**The question.** An 11 nm CoFeB junction is modelled as a perpendicular macrospin with barrier $\Delta k_BT\sin^2\theta$, where $\theta$ is the angle from the initial easy direction. At 300 K, $\Delta$ is assumed to be 40. A current $i=I/I_{c0}=2$, in units of the threshold current, acts for 10 ns. How does the write error rate (WER) respond to a longer pulse, more current, heating or a larger diameter?

**Margin, at "the variance grows".** Let $\tau_D$, assumed to be 1 ns, be the small-angle relaxation time at zero current, and $s=t/\tau_D$. Under current, both transverse components of the tilt drift at the rate $i-1$ and diffuse with coefficient $D$. Precession rotates them without changing $W=\langle\theta^2\rangle$, so

$$\frac{dW}{ds}=2(i-1)W+4D .$$

At $i=0$ the equilibrium density $\propto e^{-\Delta\theta^2}$ has $W=1/\Delta$, which requires $4D=2/\Delta$. The current is taken to add no noise, so this value is kept. Starting from equilibrium, for $i>1$,

$$W(s)=\frac{i\,e^{2(i-1)s}-1}{\Delta(i-1)} .$$

**Margin, at "hence the error rate".** Two components make the density $e^{-\theta^2/W}/(\pi W)$ over the plane of tilts. An error is counted when $\theta<\pi/2$ at the end of the pulse, with the linear drift continued to that angle. Integrating over rings $2\pi\theta\,d\theta$ gives

$$\mathrm{WER}=1-\exp\!\left[-\frac{\pi^2\Delta(i-1)}{4\left(i\,e^{2(i-1)s}-1\right)}\right].$$

**Margin, at "the tail".** For long pulses the exponent is small and

$$\mathrm{WER}\simeq\frac{\pi^2\Delta(i-1)}{4i}\,e^{-2(i-1)s},\qquad \frac{d\ln\mathrm{WER}}{ds}\to-2(i-1).$$

**Margin, at "predict first".** Each change starts from the original junction. Film thickness, magnetisation, anisotropy, damping and spin polarisation stay fixed, and so does $\tau_D$.

- *Longer pulse:* WER falls by the factor $e^{-2(i-1)\delta s}$, where $\delta s$ is the added time over $\tau_D$.
- *More current:* $\partial\ln\mathrm{WER}/\partial i=1/[i(i-1)]-2s$ in the tail. This is negative here, so WER falls.
- *Heating at fixed $i$:* the barrier energy is fixed, so $\Delta\propto1/T$. The initial tilts are wider and the noise is stronger, so WER falls as $1/T$.
- *Larger diameter $d$, fixed current density:* the barrier and $I_{c0}$ both scale with volume, hence with $d^2$. Thus $i$ is unchanged, $\Delta$ grows, and WER rises as $d^2$.
- *Larger diameter, fixed current:* $\Delta$ grows as before, but $i$ falls as $1/d^2$. Both shifts raise WER, the second exponentially.

**Margin, at "then calculate".** The full formula gives:

| Change | $i$ | $\Delta$ | WER | Ratio to original |
|---|---|---|---|---|
| None | 2 | 40 | 1.02 × 10⁻⁷ | 1 |
| Pulse 11 ns | 2 | 40 | 1.38 × 10⁻⁸ | 0.135 |
| Current raised to $i$ shown | 2.2 | 40 | 2.03 × 10⁻⁹ | 0.0200 |
| Temperature 330 K | 2 | 36.4 | 9.25 × 10⁻⁸ | 0.909 |
| Diameter 12 nm, fixed current density | 2 | 47.6 | 1.21 × 10⁻⁷ | 1.19 |
| Diameter 12 nm, fixed current | 1.68 | 47.6 | 5.84 × 10⁻⁵ | 574 |

**Margin, at "larger diameter".** The last two rows share the same $\Delta$. Their quotient, 482, is therefore the effect of lost overdrive alone. The answer for a larger diameter depends on whether current or current density is held fixed.

From a common start at 11 nm, the WER climbs by orders of magnitude with diameter at fixed current, but rises only slightly at fixed current density. Both curves show the full formula for a 10 ns pulse at 300 K, with $i=2$ and $\Delta$ = 40 at the original diameter.

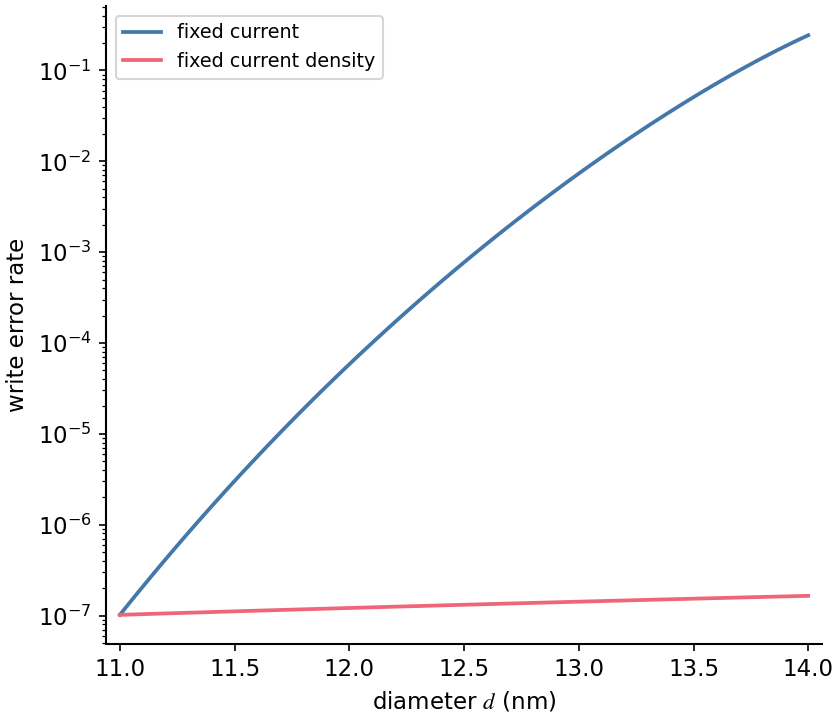

